In the Schrödinger hydrogen-like ion, normalization does not select the s states. Near the origin the radial function $u=rR$ goes as $r^{l+1}$ or $r^{-l}$. For $l=0$ the second form is a constant, square-integrable there at every nuclear charge, so it has to be excluded by a separate condition, $u(0)=0$.

The Dirac electron in the field of a point nucleus also has two behaviours at the origin, $r^{\gamma}$ and $r^{-\gamma}$, with $\gamma=\sqrt{\kappa^2-(Z/c)^2}$ and $c\approx137$ in atomic units. Here $\kappa$ is the angular quantum number, $-1$ for s states. What changes is that the charge enters the exponent. A Schrödinger map over continued $l$ and $Z$ would have a vertical border at $l=1/2$. The dashed Dirac border starts out vertical at the bottom axis, then bends to the right.

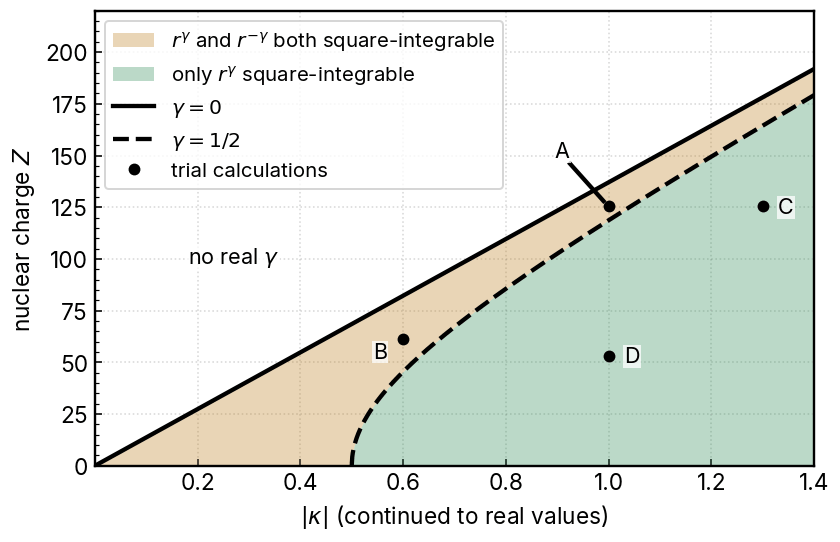

Follow the line $|\kappa|=1$ upwards from D. At low charge, normalization alone settles the Dirac s state, although it fails to do so for its Schrödinger counterpart. The lower radial component $Q$ makes the difference: as $Z\to0$ the unwanted solution keeps a nearly constant upper component $P$, as in Schrödinger theory, but its $Q$ diverges as $1/r$. The freedom returns only where the line meets the dashed curve; read the charge there, a little below A.

**Two explanations for its return**

1. *Charge.* A sufficiently strong attraction makes the second solution normalizable, whatever the angular quantum number.
2. *Exponent.* Only $\gamma$ matters, and the border is $\gamma=1/2$.

Along $|\kappa|=1$ the two cannot be separated, because raising $Z$ lowers $\gamma$. The four dots break that link. The first explanation pairs them by height, the second by colour. Both expect the same of A and the same of D, so the decision rests on B and C. These two have non-integer $|\kappa|$ and correspond to no physical state, but the radial equations remain well defined.

The pairs are also matched. Reading B at $Z\approx61$ gives

$$\gamma\approx\sqrt{0.6^2-(61/137)^2}\approx0.40,$$

and the same sum for A gives nearly the same value. C and D share $\gamma\approx0.92$, although their charges differ by more than a factor of two.

**The calculation**

Take $\kappa<0$ at all four dots and set the total energy, rest energy included, to $E=0$. Every bound state built on $r^{\gamma}$ has $E>0$, so the solution that decays at large $r$ must contain some $r^{-\gamma}$ at this energy. Integrate it inwards, keeping its amplitude at large $r$ fixed, and record

$$I(r_0)=\int_{r_0}^{\infty}(P^2+Q^2)\,dr$$

as $r_0$ falls by decades from $10^{-6}$ to $10^{-10}$ bohr, far inside the length $1/c$.

The size of $I$ is a poor criterion. With $\gamma\approx0.4$ the part still missing shrinks only as $r_0^{0.2}$, so a convergent integral can look as if it were still growing steadily. Compare instead the amounts added by successive decades. Each should be the previous one multiplied by $10^{2\gamma-1}$:

- for $\gamma\approx0.4$, by about 0.63, so the sum converges;
- for $\gamma\approx0.92$, by about 6.9, so it diverges.

If the exponent governs, B must show the first ratio despite its modest charge, and C the second despite having the same charge as A. If charge governs, B should diverge and C converge. The local exponents predict the former outcome; the run tests it on the full solution, with the mass and energy terms included.

An energy comparison would be a weaker test. One can prescribe a fixed ratio of $r^{-\gamma}$ to $r^{\gamma}$ and find matching energies on either side of the dashed line. Only the norm reveals whether such a solution is a state. Where it is, the point-nucleus problem needs what the Schrödinger s state needed all along: a condition at the origin, stated separately from normalization.